# Minimum source temperature for a saturating HfCl₄ dose from one headspace

## Question

I have a solid HfCl₄ source that doses one wafer of diameter 300 mm in an ALD reactor. Between pulses the source vessel is closed, and its headspace of volume $V$ = 500 cm³ comes to equilibrium with the solid. The pulse then draws on this stored vapour alone. A fraction $u$ of the molecules stored in the headspace ends up bound to the wafer, and saturation takes $N$ bound molecules.

What is the lowest source temperature $T_s$ that saturates the wafer with one headspace? I would like to see the answer derived in two independent ways, with the assumptions of each.

For a worked number, please use these model parameters, all of them assumed:

- saturation uptake $\Gamma$ = 2.5 molecules per nm², on one flat face of the wafer
- utilisation $u$ = 0.3
- sublimation enthalpy $H$ = 105 kJ mol⁻¹
- sublimation entropy $S$ = 180 J mol⁻¹ K⁻¹, for vapour at the standard pressure $p_0$ = 10⁵ Pa

## Answer

The lowest temperature satisfies

$$
T_s=\frac{H}{S-R\ln\!\left(\dfrac{NkT_s}{uVp_0}\right)},\qquad T_s\le \frac{H}{R}. \tag{1}
$$

Here $k$ is Boltzmann's constant and $R=N_Ak$. $H$ and $S$ are molar differences, vapour minus solid, both positive and independent of temperature. Since $T_s$ also stands inside the logarithm, (1) is an implicit equation. The condition $T_s\le H/R$ selects the lower of its two roots. For your model source the result is $T_s$ = 403.7 K, or 130.6 °C.

Route 1 compares two pressures. Route 2 counts molecules with a partition function and never uses the slope of the vapour-pressure curve.

### Route 1: integrate the Clapeyron equation

**Available pressure.** Along the solid–vapour coexistence line the Clapeyron equation reads

$$
\frac{dp}{dT}=\frac{H}{T\,\Delta V_m}.
$$

Take the vapour as ideal and leave out the molar volume of the solid. Then $\Delta V_m=RT/p$ and

$$
\frac{d\ln p}{dT}=\frac{H}{RT^2}.
$$

The integration needs one known point. Let $T_0$ be the temperature at which the equilibrium pressure equals $p_0$. There the solid coexists with vapour in its standard state, so the molar Gibbs energy difference vanishes: $H-T_0S=0$, or $T_0=H/S$. Integrating from $T_0$ to $T$ gives

$$
\ln\frac{p(T)}{p_0}=\frac{H}{R}\left(\frac{1}{T_0}-\frac1T\right)=\frac SR-\frac{H}{RT}. \tag{2}
$$

**Required pressure.** If a fraction $u$ of the stored molecules binds to the wafer, the headspace must store at least $N/u$ molecules. By the ideal gas law their pressure at the source temperature is

$$
p_{\rm req}(T)=\frac{NkT}{uV}. \tag{3}
$$

**First crossing.** The dose saturates the wafer when $r(T)=p(T)/p_{\rm req}(T)\ge1$. Both pressures rise with temperature, so the crossing has to be examined. From (2) and (3),

$$
\frac{d\ln r}{dT}=\frac1T\left(\frac{H}{RT}-1\right).
$$

The ratio $r$ tends to zero as $T\to0$, rises up to $T=H/R$, and falls beyond it. If $r(H/R)\ge1$, there is therefore one crossing $r=1$ in the interval $0<T\le H/R$, and it is the lowest temperature that suffices. If $r(H/R)<1$, no temperature suffices within this model.

At the crossing $p(T_s)=NkT_s/(uV)$. Inserting this pressure in (2) gives

$$
\frac{H}{RT_s}=\frac SR-\ln\frac{NkT_s}{uVp_0},
$$

and solving for the $T_s$ on the left gives (1).

The first crossing is plotted here for the model source, as the available pressure (2) and the required pressure (3) against temperature, with $V$ = 500 cm³, $u$ = 0.3 and the question's values of $\Gamma$, $D$, $H$ and $S$ held fixed. The available pressure climbs steeply while the required pressure hardly changes, and the two meet at $T_s$ = 403.7 K. To the left of this point the headspace stores too little vapour to saturate the wafer, and to the right, over the range shown, it stores more than enough.

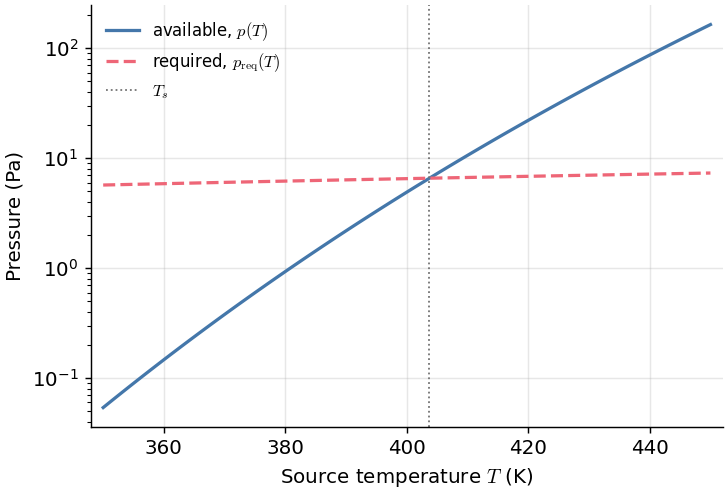

### Route 2: count the molecules in the headspace

**Distribution of the vapour number.** Let the closed vessel contain $M$ molecules at temperature $T$, with $n$ of them in the vapour. Each molecule in the solid contributes a free energy $\mu_s(T)$, independent of $n$. A single vapour molecule has the partition function $\zeta(T)V$, where $\zeta$ contains its translational and internal states. For independent, indistinguishable vapour molecules, the statistical weight of $n$ is

$$
w_n=e^{-(M-n)\mu_s/kT}\,\frac{(\zeta V)^n}{n!}\;\propto\;\frac{\lambda^n}{n!},
\qquad \lambda=\zeta V e^{\mu_s/kT}.
$$

Let the solid be in such excess that the sum over $n$ may run to infinity. The mean vapour number is then

$$
\langle n\rangle=\frac{\sum_n n\,\lambda^n/n!}{\sum_n\lambda^n/n!}=\frac{\lambda e^{\lambda}}{e^{\lambda}}=\lambda .
$$

This is a Poisson distribution, whose variance is also $\lambda$. Its relative standard deviation is $1/\sqrt\lambda$, which is 1.3 × 10⁻⁹ when $\lambda=N/u$ in the model source. The mean therefore serves as the stored inventory.

**Bring in $H$ and $S$.** The free energy of $n$ vapour molecules is $F=-kT\ln[(\zeta V)^n/n!]$. Adding one molecule changes it by

$$
F(n+1)-F(n)=-kT\ln\frac{\zeta V}{n+1},
$$

which becomes $-kT\ln(\zeta V/n)$ for large $n$. The pressure follows from the same free energy as $-\partial F/\partial V=nkT/V$. In the standard state it equals $p_0$, so $V/n=kT/p_0$ and the standard chemical potential of the vapour is

$$
\mu_g^\circ=-kT\ln\frac{\zeta kT}{p_0}.
$$

By definition $H-TS=N_A(\mu_g^\circ-\mu_s)$, hence

$$
\frac{\mu_s}{kT}=-\ln\frac{\zeta kT}{p_0}-\frac{H}{RT}+\frac SR .
$$

Putting this into $\lambda$ cancels the unknown $\zeta$:

$$
\lambda(T)=\frac{p_0V}{kT}\exp\!\left(\frac SR-\frac{H}{RT}\right). \tag{4}
$$

**Solve for the temperature.** Saturation requires $u\lambda(T)\ge N$. With $x=H/(RT)$ this condition becomes

$$
x e^{-x}\ge a,\qquad a=\frac{NH}{uVp_0N_A}\,e^{-S/R}. \tag{5}
$$

The function $xe^{-x}$ has its maximum $1/e$ at $x=1$ and falls to zero for $x\to\infty$. A solution exists if $a\le1/e$. The lowest temperature belongs to the largest $x$ that satisfies (5), and this is the root of $xe^{-x}=a$ with $x\ge1$. In terms of the Lambert function, defined by $We^W=y$, it lies on the real branch $W_{-1}\le-1$:

$$
T_s=-\frac{H}{R\,W_{-1}(-a)} . \tag{6}
$$

To recover (1), take the logarithm of $xe^{-x}=a$, which gives $x=\ln(x/a)$. Since

$$
\frac xa=\frac{uVp_0}{NkT_s}\,e^{S/R},
$$

this is $H/(RT_s)=S/R-\ln[NkT_s/(uVp_0)]$, the same equation as in route 1.

### The model source in numbers

The wafer face binds $N=\Gamma\pi D^2/4$ = 1.77 × 10¹⁷ molecules, where $D$ is the wafer diameter. The headspace must therefore store $N/u$ = 5.89 × 10¹⁷ molecules. Equation (5) gives $a$ = 8.14 × 10⁻¹³, which is below $1/e$, so a solution exists.

Equation (1) can be solved by iteration: insert a trial temperature on the right and use the result as the next trial. From a start below $T_s$ the values rise steadily to $T_s$. The reason is that the right side of (1) increases with the trial temperature, exceeds the trial value below $T_s$, and equals it at $T_s$. A start at 300 K gives 399.93 K, 403.61 K and 403.72 K.

The next table compares the two pressures of route 1 at $T_s$ and at 10 K on either side.

| $T$ / K | $p(T)$ / Pa | $p_{\rm req}(T)$ / Pa | $r$ |
|---|---|---|---|
| 393.7 | 2.97 | 6.40 | 0.463 |
| 403.7 | 6.57 | 6.57 | 1 |
| 413.7 | 14.0 | 6.73 | 2.08 |

Differentiating $\ln(N/u)=\ln\lambda(T_s)$ at fixed $V$ shows how the temperature responds to the demand:

$$
\frac{dT_s}{d\ln(N/u)}=\frac{T_s}{H/(RT_s)-1}. \tag{7}
$$

For the model source this slope is 13.3 K per unit of $\ln(N/u)$. Halving the utilisation doubles the required inventory, and solving (1) again raises $T_s$ by 9.46 K.

### What each route assumes

**Both routes** assume that:

- the vapour is an ideal gas of HfCl₄ monomers
- solid and headspace share one temperature and reach equilibrium before the pulse
- solid remains present, and sublimation during the pulse adds nothing to the dose
- $u$ and $N$ do not depend on the source temperature
- $H$ and $S$ are constant over the temperatures used.

**Route 1** also assumes the Clapeyron equation with the solid's molar volume left out. It integrates from $T_0=H/S$, so it needs a constant $H$ along the whole path from $T_0$ to $T_s$. For the model source $T_0$ is 583 K.

**Route 2** also assumes independent vapour molecules with Boltzmann counting, a free energy per solid molecule that does not change with $n$, and a large excess of solid. It needs no path: (4) holds at each temperature with the values of $H$ and $S$ at that temperature. Constancy enters when (5) is solved and its lowest-temperature root is selected.